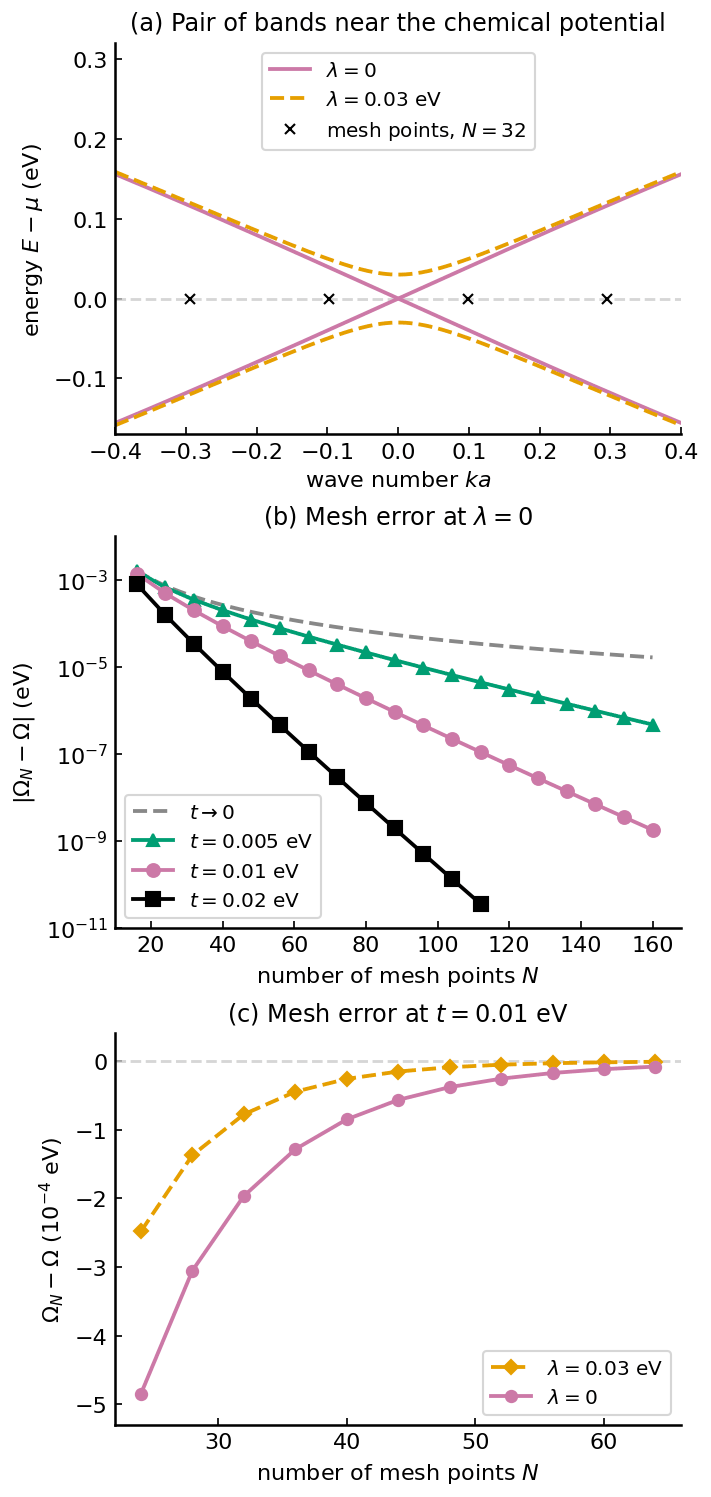

The figure shows a one-dimensional two-band model, not a real material. $\Omega$ is its grand potential, $\Omega_N$ the same quantity summed on $N$ mesh points, $t=k_BT$ the smearing energy, and $\lambda$ half the gap at the crossing.

**1. You want the energy change caused by opening the gap. How much mesh error survives the subtraction at $N=32$ and $t=0.01$ eV?**

The vertical distance between the two curves in panel (c) is the surviving error: about $1.2\times10^{-4}$ eV. Compare it with the pink point's depth below zero: more than half of the ungapped state's error remains. The gap smooths the dependence on $k$ in one state only, so the errors don't match.

**2. How steep are the ungapped bands?**

Follow the rising pink line in panel (a) from the crossing to the right edge. Rise divided by run gives $v\approx0.4$ eV per unit of $ka$.

**3. Can that slope predict how fast the error falls in panel (b)?**

Yes. The Fermi function's nearest poles lie at imaginary energies $\pm i\pi t$, which a straight band reaches at imaginary $ka$ of size $\pi t/v$. For large $N$ the error then scales as $(t/N)\,e^{-\pi tN/v}$. For $t=0.01$ eV, going from $N=80$ to 160 should multiply it by $\tfrac12e^{-6.28}\approx 9\times10^{-4}$, a fall of about three decades. Check this against the pink circles.

**4. What is the error at $t=0.005$ eV and $N=320$, far beyond the right edge?**

Halve $t$ and double $N$: the exponent stays the same, while the prefactor $t/N$ drops to a quarter. Test the rule inside the panel by comparing the pink circle at $N=80$ with the teal triangle at $N=160$. Then apply it to the last pink circle, near $2\times10^{-9}$ eV. The answer is about $5\times10^{-10}$ eV. Half the smearing costs twice the mesh, yet the error shrinks fourfold.